# Margin comments: antisites and the resistivity minimum of a TiAl-type compound

**On "x" and "y".** Take an ordered compound with equally many Ti sites and Al sites, all occupied. Let $x$ be the fraction of Al sites holding Ti, and $y$ the fraction of Ti sites holding Al. Counting atoms gives the Ti atomic fraction

$$c_{\rm Ti}=\tfrac12+\delta,\qquad \delta=\tfrac12(x-y).$$

Positive $\delta$ therefore means Ti excess. The factor $\tfrac12$ enters because $x$ and $y$ refer to one sublattice each, while $c_{\rm Ti}$ refers to all sites.

**On "xy = K".** Assume that antisites don't interact and mix ideally on each sublattice. At fixed composition $x$ and $y$ can change only together, $dx=dy$. If one antisite of each kind costs the energy $E$ in total, minimising the free energy at the temperature $T_f$ gives

$$E+k_BT_f\ln\frac{xy}{(1-x)(1-y)}=0 .$$

With $K=e^{-E/k_BT_f}$ and $x,y\ll1$ this becomes $xy=K$. Each sample is equilibrated at $T_f$, and its antisites are then frozen in. $K$ thus keeps its value at $T_f$, whatever the temperature of the resistance measurement.

**On "the minimum".** Let the antisite resistivity be $\rho=ax+by$ with $a,b>0$. Solving $x-y=2\delta$ and $xy=K$ for the positive roots gives

$$\rho(\delta)=(a-b)\,\delta+(a+b)\sqrt{\delta^2+K}.$$

Its second derivative, $(a+b)K/(\delta^2+K)^{3/2}$, is positive, so there is one minimum. In terms of $x$, the condition $a-bK/x^2=0$ means $ax=by$: both kinds of antisite contribute equally. Hence $x=\sqrt{bK/a}$, $y=\sqrt{aK/b}$, and

$$\rho_m=2\sqrt{abK},\qquad \delta_m=\frac{b-a}{2}\sqrt{\frac{K}{ab}} .$$

If Al on Ti sites scatters more strongly ($b>a$), the minimum is Ti-rich. The stoichiometric sample has $\rho(0)=(a+b)\sqrt K$, which exceeds $\rho_m$ by $(\sqrt b-\sqrt a)^2\sqrt K$.

**On the dropped factors $(1-x)(1-y)$.** Keep them, and keep $\rho=ax+by$. Then $y=K(1-x)/D$ with $D=x+K(1-x)$, and $d\rho/dx=a-bK/D^2$. The minimum has $D=\sqrt{bK/a}$, so that

$$x=\frac{\sqrt{bK/a}-K}{1-K},\qquad y=\frac{\sqrt{aK/b}-K}{1-K},$$

provided $K$ is smaller than both $a/b$ and $b/a$. The terms $-K$ cancel in $x-y$, and the shift is the earlier $\delta_m$ divided by $1-K$. For the model below this enlarges it by 0.0093 %.

## A question of response

The reference model has $T_f=$ 1000 K and the assumed parameters $E=$ 0.8 eV, $a=$ 100 µΩ cm and $b=$ 400 µΩ cm, the last two per unit sublattice fraction. The results belong to this model, not to measured TiAl.

How do $\rho_m$ and $\delta_m$ respond to each of these changes, made one at a time?

1. $T_f$ is raised to 1100 K.
2. $b$ is doubled.
3. $a$ is doubled.
4. A further scattering term $s\delta$ is added, with an assumed $s=$ 100 µΩ cm per unit atomic fraction.

**By reasoning.**

1. A hotter freeze raises $K$. Since $\rho/\sqrt K$ depends on $\delta/\sqrt K$ alone, the curve is stretched by the same factor along both axes. The minimum rises and moves further to the Ti-rich side.
2. Al on Ti sites becomes more costly. Restoring $ax=by$ requires a smaller $y/x$, hence more Ti. The minimum rises by $\sqrt2$.
3. Ti on Al sites becomes more costly, so the minimum moves towards less Ti. It rises by the same $\sqrt2$, because $\rho_m$ contains the product $ab$.
4. The added slope is positive, so the minimum of the convex curve moves towards less Ti. At $\delta=0$ the total slope is $a-b+s$, still negative here, so the minimum stays Ti-rich. There $s\delta>0$ is added to a resistivity no lower than the old minimum, and the new minimum is higher.

**By calculation.** For change 1 the common factor is

$$\exp\!\left[\frac{E}{2k_B}\left(\frac1{T_f}-\frac1{T_f'}\right)\right]=1.52,$$

where $T_f'$ is the new freezing temperature. For change 4, $s\delta=\tfrac s2x-\tfrac s2y$. The original formulas then hold with $a\to a+s/2$ and $b\to b-s/2$, as long as both remain positive.

The Ti excess $\delta$ is varied along the horizontal axis, and the curves show $\rho(\delta)$ for the reference model and for each change made alone; whatever a change leaves untouched stays at $T_f=$ 1000 K, $E=$ 0.8 eV, $a=$ 100 µΩ cm and $b=$ 400 µΩ cm. Every change raises the minimum, and all the minima stay Ti-rich. Doubling $b$ and doubling $a$ give minima of equal height on opposite sides of the reference minimum.

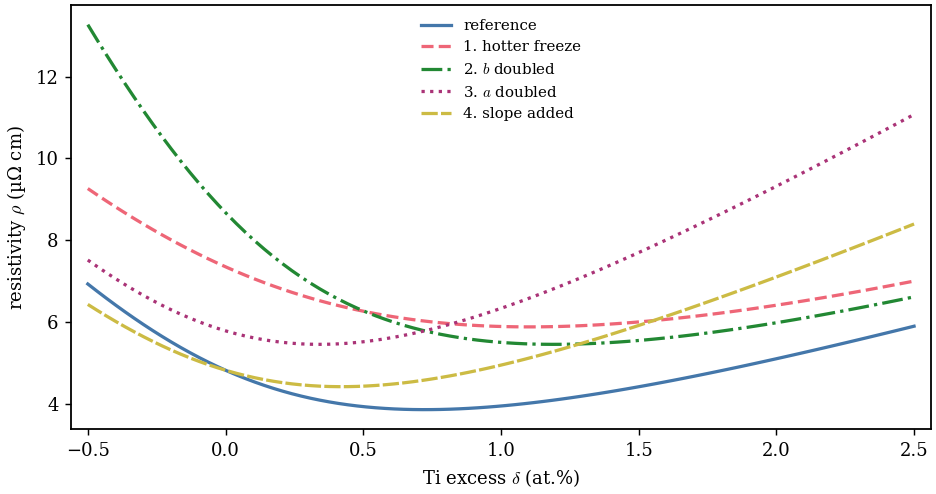

| Model | $\rho_m$ (µΩ cm) | $\delta_m$ (at.%) |
|---|---:|---:|
| Reference | 3.86 | 0.723 |
| 1. Hotter freeze | 5.88 | 1.10 |
| 2. $b$ doubled | 5.45 | 1.19 |
| 3. $a$ doubled | 5.45 | 0.341 |
| 4. Slope added | 4.42 | 0.421 |

**On reading a shift backwards.** Changes 2 and 3 give equal $\rho_m$ but different $\delta_m$. For $\rho=ax+by$ alone, the height of the minimum fixes $abK$, and the sign of $\delta_m$ tells which antisite scatters more. A background independent of composition raises the whole curve and leaves $\delta_m$ unchanged.